Question: How do the Box-Meyer posterior odds respond when I change one assumption in an eight-run CMP experiment?

I have a full 2³ experiment on oxide CMP. Down force, platen speed and slurry flow each take two levels, and one wafer is polished at each of the eight combinations. The response is the oxide thickness removed in a fixed polish time. A contrast is the mean of the four runs at the plus sign minus the mean of the four runs at the minus sign, which gives seven contrasts and no replicate runs.

Two contrasts interest me: down force reads 12 nm, and the speed × flow interaction reads 3 nm. For my model I assume a known run standard deviation σ = 6 nm, a prior active fraction a = 0.2 and a ratio k = 5, where k is the standard deviation of an active contrast divided by that of a null one.

Which way, and how far, do the odds that each effect is active move if I keep both readings and make one of these changes, all to assumed values?

A. a goes to 0.4.
B. k goes to 10, to 3 or to 1.5.
C. σ goes to 9 nm, with k kept.
D. σ goes to 9 nm, with the spread of the real effects kept.

And why should C and D differ at all?

Answer:

C and D differ because k compares active contrasts with noise. If the noise grows and k stays, you have also assumed larger real effects. For your small contrast this reverses the sign of the response.

THE RESULT

Premises: the run errors are independent and normal with mean zero and the same variance σ². Each effect is active with probability a, independently of the others. An inactive effect is zero; an active one is drawn from N(0, τ²), independently of the errors.

A contrast has eight coefficients of size 1/4, so its error variance is s² = 8σ²/16 = σ²/2. The seven sign columns are orthogonal, so the seven contrast errors are independent. With s known, the other six contrasts therefore drop out of the odds for the one in hand.

A null contrast c follows N(0, s²). An active one follows N(0, s² + τ²) = N(0, k²s²), with k² = 1 + τ²/s² and k > 1. Bayes' theorem multiplies the prior odds by the ratio of the two densities at c:

O = [a/(1−a)] · (1/k) · exp[ (c²/(2s²)) · (1 − 1/k²) ]

Here s = 4.24 nm. With z = c/s, your contrasts have z = 2.83 and z = 0.707. The starting odds are

12 nm contrast: O = 2.33
3 nm contrast: O = 0.0636

The first effect is more likely active than not; the second is more likely null.

REASONING FIRST

Change A. The fraction a enters through the prior odds alone. Raising it multiplies both posterior odds by the same factor, whatever the contrasts read.

Change B. A larger k does two things. It spreads the active density more thinly, which lowers the odds through 1/k, and it makes a far-out reading less surprising for an active effect, which raises them through the exponential. The balance is

∂(ln O)/∂k = (z² − k²)/k³

So the odds rise with k while k < |z|, and fall once k > |z|.

For the large contrast, k = 5, 10 and 3 all lie above |z|. Going to 10 must lower the odds, and going to 3 must raise them. Going to 1.5 crosses the maximum at k = |z|, so the slope alone does not settle the sign, and the calculation has to.

For the small contrast, |z| < 1 < k. Its odds fall with k over the whole range, so 10 lowers them and both smaller values raise them.

Change C. With k fixed, σ acts through the exponent alone, and the exponent is proportional to 1/σ². More noise lowers the odds for every nonzero contrast. The loss in ln O is proportional to c², so the large contrast suffers more.

Change D. Now τ is fixed, and k must fall as s rises. Write v = s². Then

ln O = ln[a/(1−a)] + ½ ln[v/(v+τ²)] + (c²/2)·[1/v − 1/(v+τ²)]

∂(ln O)/∂v = ½ [1/v − 1/(v+τ²)] · (1 − q), where q = c² [1/v + 1/(v+τ²)]

The first bracket is positive, so the sign is that of 1 − q. Noise lowers the odds if q > 1 and raises them if q < 1. Since q itself decreases as v grows, one end of the step is enough to check:

Large contrast: q is still 3.86 at the end of the step. It exceeds 1 all the way, so the odds fall.
Small contrast: q is already 0.520 at the start. It stays below 1 all the way, so the odds rise.

The rise has a plain meaning. A reading near zero is evidence against an active effect, because an active effect would probably have read larger. Noisier runs weaken that evidence.

NOW THE CALCULATION

For D, τ = 20.8 nm is kept, s becomes 6.36 nm, and k drops to 3.42. Each line gives the new odds, with the factor relative to the start in brackets.

A, a = 0.4
  12 nm: 6.20 (× 2.67)
  3 nm: 0.169 (× 2.67)

B, k = 10
  12 nm: 1.31 (× 0.564)
  3 nm: 0.0320 (× 0.504)

B, k = 3
  12 nm: 2.92 (× 1.25)
  3 nm: 0.104 (× 1.64)

B, k = 1.5
  12 nm: 1.54 (× 0.661)
  3 nm: 0.191 (× 3.01)

C, σ = 9 nm, k kept
  12 nm: 0.276 (× 0.118)
  3 nm: 0.0556 (× 0.875)

D, σ = 9 nm, τ kept
  12 nm: 0.372 (× 0.160)
  3 nm: 0.0810 (× 1.27)

The signs agree with the reasoning. The open case, k = 1.5 for the large contrast, turns out to be a fall: that k lies so far below |z| that the odds have dropped under their starting value on the other side of the maximum.

WHAT IT DOES TO YOUR DECISION

Setting O = 1 gives the contrast at which active and null are equally probable. For k(1−a)/a > 1 it is

|c| = s · √{ 2 ln[k(1−a)/a] / (1 − 1/k²) }

Start: 10.6 nm
Change C: 15.9 nm
Change D: 15.2 nm

Your down-force reading of 12 nm lies above the first value and below the other two. Either version of the noisier experiment therefore turns "probably active" into "probably null" for the same reading.

The two versions part company in the limit of very large σ. With k kept, the exponent vanishes and O tends to a/[(1−a)k], which is below the prior odds. With τ kept, k tends to 1 as well, and O returns to the prior odds a/(1−a): an experiment drowned in noise leaves your prior opinion where it was. If the change is in the noise and the process itself responds as before, keep τ and recompute k, as in D.

With k kept, the odds for both contrasts sink towards a/[(1−a)k] as σ grows; with τ kept, the small contrast climbs towards the prior odds a/(1−a), while the large one first drops below them and then turns back up. The curves show the posterior odds against σ for your readings of 12 nm (down force) and 3 nm (speed × flow), with a = 0.2 and either k = 5 or τ = 20.8 nm held fixed.

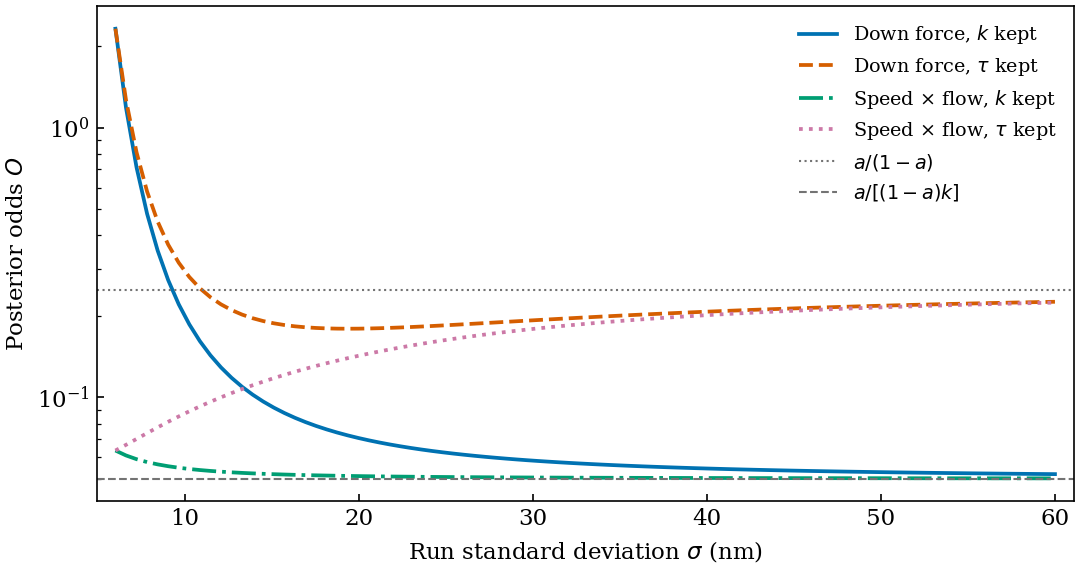

